# Tunnelling-front charging of a gate nitride and its logarithmic relaxation

**Premises and conventions.** I measure the depth $x$ from the channel interface into the dielectric; the gate is at $x=t_{ox}$. Traps have a uniform volume density $n_T$ and are empty before stress. They exchange electrons with the channel alone, by elastic tunnelling. During stress (duration $t_s$) they capture and do not emit; during recovery (duration $t_r$) they emit and do not capture. Both processes have the same time constant $\tau(x)$. $Q$ is the magnitude of the trapped charge per area, $q$ the elementary charge, and $\ln$ the natural logarithm.

## Problem 1. How does the time constant depend on depth?

An electron of tunnelling mass $m$ meets a rectangular barrier whose top lies $\phi$ above its energy. Find $\tau(x)$.

**Solution.** With energies counted from that of the electron, the wave function in the barrier obeys

$$\frac{\hbar^2}{2m}\,\psi''=\phi\,\psi ,\qquad \psi\propto e^{-\kappa x},\qquad \kappa=\frac{\sqrt{2m\phi}}{\hbar}.$$

I take the transition rate as proportional to $|\psi|^2=e^{-2\kappa x}$. Its inverse is

$$\tau(x)=\tau_0\,e^{x/x_0},\qquad x_0=\frac{1}{2\kappa}=\frac{\hbar}{2\sqrt{2m\phi}},$$

where $\tau_0$ is the time constant at $x=0$. Each factor of ten in time corresponds to a further depth $x_0\ln 10$.

## Problem 2. What does the stress fill?

Find the occupancy $f$ after stress, the position and width of its front, and the charge in a layer much thicker than the front depth.

**Solution.** From $\partial f/\partial t=(1-f)/\tau$ and $f=0$ at the start,

$$f(x,t_s)=1-\exp\!\left(-\frac{t_s}{\tau_0}e^{-x/x_0}\right).$$

The exponent equals $-1$ at the front,

$$x_f=x_0\ln\frac{t_s}{\tau_0}.$$

Solving for the depth at a given $f$ gives $x=x_f-x_0\ln[-\ln(1-f)]$. Between $f=9/10$ and $f=1/10$ the front therefore has the width

$$x_0\ln\frac{\ln 10}{\ln(10/9)},$$

which is 3.08 $x_0$ and does not depend on $t_s$. The front moves without changing shape.

For the charge I substitute $w=t_s/\tau$, so $dx=-x_0\,dw/w$. With $E_1(z)=\int_z^\infty e^{-w}dw/w$ and Euler's constant $\gamma$,

$$Q(t_s)=qn_Tx_0\int_0^{t_s/\tau_0}\frac{1-e^{-w}}{w}\,dw
=qn_Tx_0\left[\ln\frac{t_s}{\tau_0}+\gamma+E_1\!\left(\frac{t_s}{\tau_0}\right)\right].$$

For $t_s\gg\tau_0$ the last term vanishes and the charge grows as $\ln t_s$.

## Problem 3. What survives the recovery?

Find $Q$ after stress $t_s$ and recovery $t_r$, still for a thick layer.

**Solution.** Emission multiplies the occupancy by $e^{-t_r/\tau}$:

$$f(x;t_s,t_r)=\left(1-e^{-t_s/\tau}\right)e^{-t_r/\tau}=e^{-t_r/\tau}-e^{-(t_s+t_r)/\tau}.$$

With $u=1/\tau$ I have $dx=-x_0\,du/u$, hence

$$Q=qn_Tx_0\int_0^{1/\tau_0}\frac{e^{-t_ru}-e^{-(t_s+t_r)u}}{u}\,du .$$

I first extend the upper limit to infinity. The integrand equals $\int_{t_r}^{t_r+t_s}e^{-au}\,da$, and exchanging the order of integration gives

$$\int_{t_r}^{t_r+t_s}\frac{da}{a}=\ln\!\left(1+\frac{t_s}{t_r}\right).$$

The added piece must be taken off again:

$$Q=qn_Tx_0\left[\ln\!\left(1+\frac{t_s}{t_r}\right)-E_1\!\left(\frac{t_r}{\tau_0}\right)+E_1\!\left(\frac{t_s+t_r}{\tau_0}\right)\right].$$

Since $E_1(z)<e^{-z}/z$, the correction disappears for $t_r\gg\tau_0$, leaving

$$\boxed{Q=qn_Tx_0\ln\!\left(1+\frac{t_s}{t_r}\right)}$$

This equals the charge of a completely filled slab between the depths

$$x_1=x_0\ln\frac{t_r}{\tau_0},\qquad x_2=x_0\ln\frac{t_s+t_r}{\tau_0},$$

whose separation is $x_0\ln(1+t_s/t_r)$. For $t_r\ll t_s$ the charge falls linearly in $\ln t_r$; for $t_r\gg t_s$ it tends to $qn_Tx_0t_s/t_r$. If $n_T$, $\tau_0$, $m$ and $\phi$ do not depend on temperature, neither does $Q$.

## Problem 4. When does the growth stop?

Let the traps end at $x=t_{ox}$. Find the plateau of $Q$ at long stress and the time at which it sets in.

**Solution.** The largest time constant is $\tau_M=\tau_0e^{t_{ox}/x_0}$, so the integral over $u$ now starts at $1/\tau_M$. For $t_r\gg\tau_0$,

$$Q=qn_Tx_0\left[E_1\!\left(\frac{t_r}{\tau_M}\right)-E_1\!\left(\frac{t_s+t_r}{\tau_M}\right)\right].$$

When $t_s\gg\tau_M$ the second term vanishes. If also $t_r\ll\tau_M$, I use $E_1(z)\to-\ln z-\gamma$ for small $z$:

$$Q_{sat}=qn_Tx_0\left[\ln\frac{\tau_M}{t_r}-\gamma\right].$$

The growth law for $t_r\ll t_s\ll\tau_M$ is $qn_Tx_0\ln(t_s/t_r)$. Extrapolated, it meets the plateau at

$$t_{sat}=e^{-\gamma}\tau_M=e^{-\gamma}\tau_0e^{t_{ox}/x_0}.$$

Saturation thus sets in on the time scale $\tau_M$.

## Problem 5. What threshold shift does the trapped charge cause?

Let the dielectric have permittivity $\varepsilon$. Find the threshold shift $\Delta V$ for $\tau_0\ll t_r$ and $t_s+t_r\ll\tau_M$.

**Solution.** A sheet of trapped electrons with charge $-\sigma$ at depth $x$ requires an extra gate voltage $+\sigma(t_{ox}-x)/\varepsilon$ to restore the same channel state. I therefore need the mean depth $\bar x$ of the charge.

Let $G(z)=\exp(-e^{-z/x_0})$ and $g=G'$. Then

$$f=G(x-x_1)-G(x-x_2)=\int_{x_1}^{x_2}g(x-s)\,ds .$$

Under the stated conditions I may integrate over all $x$. The function $g$ has unit area, and with $w=e^{-z/x_0}$ its mean is

$$\int z\,g\,dz=-x_0\int_0^\infty e^{-w}\ln w\,dw=\gamma x_0 .$$

Averaging $s+\gamma x_0$ over $x_1<s<x_2$ gives

$$\bar x=\frac{x_1+x_2}{2}+\gamma x_0,\qquad
\Delta V=\frac{qn_Tx_0t_{ox}}{\varepsilon}\left(1-\frac{\bar x}{t_{ox}}\right)\ln\!\left(1+\frac{t_s}{t_r}\right).$$

## Problem 6. A silicon nitride gate on an a-Si:H channel

I apply the chain to a model n-channel thin-film transistor with a Si$_3$N$_4$ gate dielectric and an a-Si:H channel. All its parameters are assumed:

- barrier $\phi$ = 2 eV and tunnelling mass $m$ = 0.4 free-electron masses;
- $\tau_0$ = 10⁻¹² s and $n_T$ = 10¹⁸ cm$^{-3}$;
- thickness $t_{ox}$ = 300 nm and relative permittivity 7.

The stress lasts 10⁴ s. Find the shift during recovery, the time in which the charge remaining after 1 s halves, and whether saturation matters.

**Solution.** The attenuation length is $x_0$ = 0.109 nm, or 0.251 nm per decade of time. At the end of stress the front is at $x_f$ = 4.02 nm. The formulas of Problems 3 and 5 give:

| $t_r$ (s) | $Q/q$ (cm$^{-2}$) | $\bar x$ (nm) | $\Delta V$ (mV) |
|---|---|---|---|
| 1 | 1.01 × 10¹¹ | 3.58 | 770 |
| 100 | 5.04 × 10¹⁰ | 3.83 | 386 |
| 10⁴ | 7.56 × 10⁹ | 4.12 | 57.8 |
| 10⁶ | 1.09 × 10⁸ | 4.59 | 0.829 |

In the first row, the finite depth of the charge lowers the shift by 1.19 percent compared with the same charge at the channel interface.

The plot below shows the occupancy $f(x;t_s,t_r)$ of the model film for the stress of 10⁴ s, at the end of stress and after recovery for 1 s, 100 s and 10⁴ s. Emission empties the traps from the channel side, while the deep edge of the charge hardly moves as long as $t_r\ll t_s$. At $t_r=t_s$ no filled slab is left, only a peak of height 1/4.

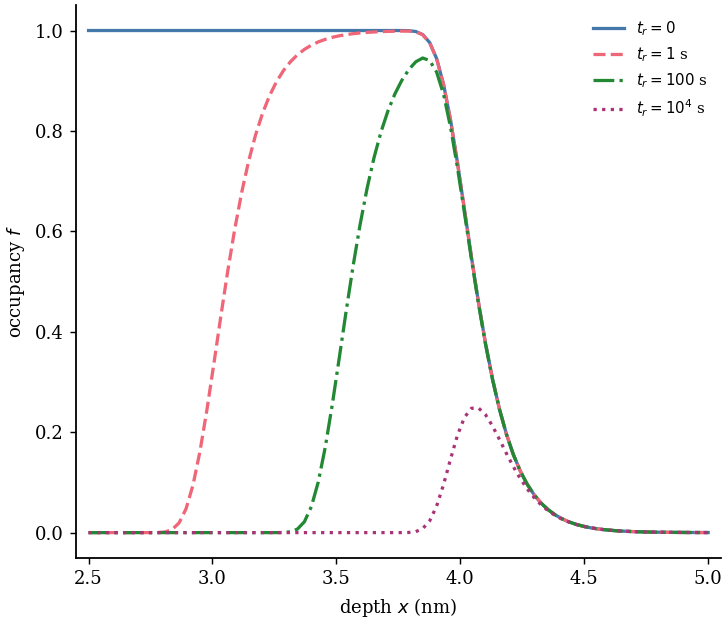

For the halving time I write $t_a$ for the first reading time and $t_h$ for the time sought, both counted from the end of stress. Setting $\ln(1+t_s/t_h)=\frac12\ln(1+t_s/t_a)$ yields

$$t_h=\frac{t_s}{\sqrt{1+t_s/t_a}-1},$$

which is 101 s.

For saturation I compute the logarithm of the longest time constant:

$$\log_{10}\frac{\tau_M}{1\ \mathrm{s}}=\log_{10}\frac{\tau_0}{1\ \mathrm{s}}+\frac{t_{ox}}{x_0\ln 10}.$$

It is 1182, against 4.0 for the stress time, so this model film stays on the logarithmic law. Setting $t_{sat}=t_s$ gives the thickness at which the plateau would set in at the end of this stress:

$$t_{ox}=x_0\left(\ln\frac{t_s}{\tau_0}+\gamma\right),$$

or 4.08 nm. With the assumed parameters independent of temperature, the table applies at every temperature for which the premises hold.